# Voltage-dependent cell currents and the word-length limit of a NOR match line

## Where constant currents enter

I take the match line to be a single node of constant capacitance $C$, precharged to $V_{DD}$ and released at $t=0$, with $n$ identical cells discharging it in parallel under fixed search inputs. Its droop is $x=V_{DD}-V$. A mismatching cell draws $i_{\rm on}(x)$ and a matching cell leaks $i_{\rm off}(x)$; I count a masked ternary cell as a matching one. The values at $x=0$ are $I_{\rm on}$ and $I_{\rm off}$, and $K=I_{\rm on}/I_{\rm off}$.

I require $i_{\rm on}>i_{\rm off}>0$ over the droops considered, so that the excess current $i_e=i_{\rm on}-i_{\rm off}$ is positive. Each further mismatch then speeds up the discharge, and the slowest mismatching word is the one with a single mismatch. The droop $x_M$ of a full match and the droop $x_1$ of that word obey

$$C\frac{dx_M}{dt}=n\,i_{\rm off}(x_M),\qquad C\frac{dx_1}{dt}=n\,i_{\rm off}(x_1)+i_e(x_1).\tag{1}$$

If the currents are constant, $x_M=nI_{\rm off}t/C$ and $x_1=(K+n-1)I_{\rm off}t/C$. Their ratio $r_0$, and the condition that it not exceed a chosen fraction $0<f<1$, are

$$r_0=\frac{n}{K+n-1},\qquad n\le n_0=\frac{f(K-1)}{1-f}.\tag{2}$$

The assumption I want to examine is this constancy. It enters when (1) is integrated: it makes both droops linear in $t$, so that time cancels from their ratio. Without it, the two lines draw their currents at different voltages, and I have to say when I compare them.

## Dropping the assumption

I compare the lines at the moment when the one-mismatch line has drooped by a sensing swing $\Delta$, and define $r=x_M/\Delta$ at that moment. Separating variables in (1) gives two expressions for the same $t/C$:

$$\int_0^{r\Delta}\frac{dx}{n\,i_{\rm off}(x)}=\int_0^{\Delta}\frac{dx}{n\,i_{\rm off}(x)+i_e(x)}.\tag{3}$$

The capacitance has dropped out. After multiplying both sides by $n$, the left side is an increasing function of $r$ with no explicit $n$, and the right integrand is $1/(i_{\rm off}+i_e/n)$, which increases with $n$. Hence $r$ increases with $n$, and the condition $r\le f$ is still an upper limit on the word length. I treat $n$ as a real variable and call $n_{\max}$ the solution of $r=f$.

## The first correction

I take both currents to be smooth and define their fractional slopes $a$ and $b$ by

$$i_{\rm on}=I_{\rm on}\,[1-ax+O(x^2)],\qquad i_{\rm off}=I_{\rm off}\,[1-bx+O(x^2)].$$

Subtraction gives the fractional slope $\gamma$ of the excess current:

$$i_e=(K-1)I_{\rm off}\,[1-\gamma x+O(x^2)],\qquad \gamma=\frac{Ka-b}{K-1}.\tag{4}$$

At $x=0$ the term $n\,i_{\rm off}$ carries the share $r_0$ of the one-mismatch current and $i_e$ carries the share $1-r_0$. The fractional slope of their sum is therefore $r_0b+(1-r_0)\gamma$. I expand both integrands of (3) to first order in $x$, integrate, and multiply by $nI_{\rm off}/\Delta$:

$$r\left(1+\frac{b\,r\Delta}{2}\right)=r_0\left(1+\frac{[r_0b+(1-r_0)\gamma]\,\Delta}{2}\right)+O(\Delta^2).$$

Inside the left bracket I can replace $r$ by $r_0$ at this order. The terms $r_0b\Delta/2$ then cancel, leaving

$$r=r_0\left[1+\frac{(1-r_0)\,\gamma\Delta}{2}+O(\Delta^2)\right].\tag{5}$$

The two cancelling terms have different origins. On the full-match line, leakage is the whole current, but the mean droop is $r_0\Delta/2$. On the one-mismatch line, the mean droop is $\Delta/2$, but the term $n\,i_{\rm off}$ is the fraction $r_0$ of the current. Both lines are slowed by the same relative amount, and $b$ survives at first order through $\gamma$, where it is divided by $K-1$.

To move the word-length limit I put $n=n_0(1+\epsilon)$. From (2), $d\ln r_0/d\ln n=1-r_0$, which equals $1-f$ at $n_0$. Setting $r=f$ in (5) gives $(1-f)\epsilon+(1-f)\gamma\Delta/2=0$, so

$$n_{\max}=\frac{f(K-1)}{1-f}\left[1-\frac{\gamma\Delta}{2}+O(\Delta^2)\right].\tag{6}$$

The first-order relative shift is independent of $f$. It shortens the allowed word when $Ka>b$, that is, when the excess current falls as the line droops.

## Size for a ternary CAM word

My setting is a CMOS ternary content-addressable memory with $K$ = 100000 and $n$ = 144. With an assumed criterion $f$ = 0.1, equation (2) gives $r_0$ = 0.00144 and $n_0$ = 11111.

The slopes need a cell model, and the corrections below belong to that model. I assume $V_{DD}$ = 0.8 V and $\Delta$ = 0.2 V. I take the on-current to be linear, $i_{\rm on}=I_{\rm on}(1-ax)$, in two versions: a current source with finite output conductance, with an assumed $a$ = 0.5 V$^{-1}$, and a resistor to ground, for which $a=1/V_{DD}$ = 1.25 V$^{-1}$.

For the leakage I take a subthreshold current proportional to $\exp(-qV_{\rm th}/mk_BT)$, where $q$ is the elementary charge and $m$ the slope factor. I let the threshold $V_{\rm th}$ rise by $\eta x$ as the line droops, with $\eta$ the coefficient of drain-induced barrier lowering. Then $i_{\rm off}=I_{\rm off}e^{-bx}$ with $b=q\eta/(mk_BT)$. Assumed values $\eta$ = 0.1 and $m$ = 1.3 at $T$ = 300 K give $b$ = 2.98 V$^{-1}$.

Although $b$ exceeds $a$ in both versions, the ratio $b/(Ka)$ is 5.95 × 10⁻⁵ for the current source and smaller for the resistor. By (4), $\gamma$ is then close to $a$, and the first correction is close to $a\Delta/2$.

For this model I can also evaluate (3) without expanding. Its left side is $(e^{br\Delta}-1)/(nbI_{\rm off})$, so

$$r=\frac{1}{b\Delta}\ln\left[1+nb\int_0^\Delta\frac{dx}{K(1-ax)+(n-1)e^{-bx}}\right].\tag{7}$$

I integrate numerically and solve $r=f$ for $n_{\max}$, rounding to the nearest cell.

| Quantity | Current source | Resistor |
|---|---|---|
| $r/r_0-1$ at $n$ = 144, from (5) | 4.99 % | 12.5 % |
| $r/r_0-1$ at $n$ = 144, from (7) | 5.35 % | 15.0 % |
| $r$ at $n$ = 144, from (7) | 0.00151 | 0.00165 |
| $n_{\max}$ from (6) | 10555 | 9722 |
| $n_{\max}$ from (7) | 10593 | 9690 |

The gap between the first two rows can be traced by taking $K\to\infty$ at fixed $n$ in (7):

$$\frac{r}{r_0}\to-\frac{\ln(1-a\Delta)}{a\Delta}=1+\frac{a\Delta}{2}+\frac{(a\Delta)^2}{3}+\dots$$

For the current source the quadratic term is 0.333 percentage points, which is most of the gap of 0.353 points.

To isolate the leakage slope I set $a=0$. Equation (6) then raises the limit by 2.98 × 10⁻⁴ %, while (7) raises it by 0.520 %. The cancellation of $b$ thus does not extend to higher orders in $b\Delta$, which is 0.595 here. The remainder is still less than a fifth of the 4.66 % by which (7) lowers the limit for the current source.

The plot below shows $n_{\max}$ against the sensing swing $\Delta$ at $K$ = 100000, $f$ = 0.1 and $b$ = 2.98 V$^{-1}$. For the current source ($a$ = 0.5 V$^{-1}$) and the resistor ($a$ = 1.25 V$^{-1}$), the limit from (7) falls from $n_0$ along the straight lines of (6) and departs from them only gradually as the swing grows. With $a=0$ the curve starts almost flat, because $b$ nearly cancels at first order, and rises slightly above $n_0$ through the higher orders in $b\Delta$.

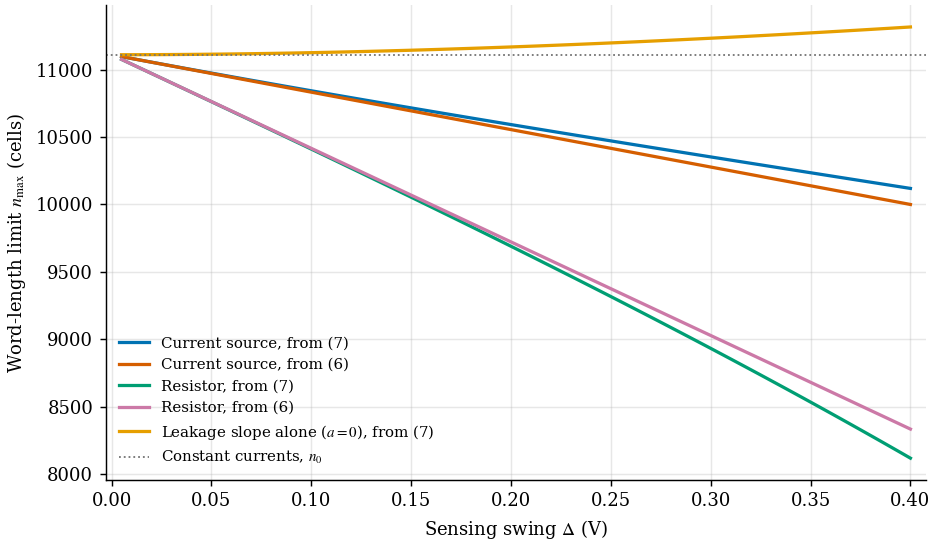

## A bound without expansion

Finally I let the two currents be any non-increasing functions of $x$ on $[0,\Delta]$, with $i_{\rm on}>i_{\rm off}>0$ as before. The left side of (3) is at least $r\Delta/(nI_{\rm off})$. The denominator on the right equals $i_{\rm on}+(n-1)i_{\rm off}$, so for $n\ge1$ the right side is at most $\Delta/i_{\rm on}(\Delta)$. Therefore

$$r\le\frac{n\,I_{\rm off}}{i_{\rm on}(\Delta)}=\frac{n}{K}\,\frac{I_{\rm on}}{i_{\rm on}(\Delta)}.\tag{8}$$

The criterion $r\le f$ holds whenever $i_{\rm on}(\Delta)/I_{\rm on}\ge n/(fK)$. For the 144-bit word it is enough that a mismatching cell keep 1.44 % of its initial current at the sensing swing. The model current source keeps 90 % and the resistor 75 %, so the word meets the criterion with both.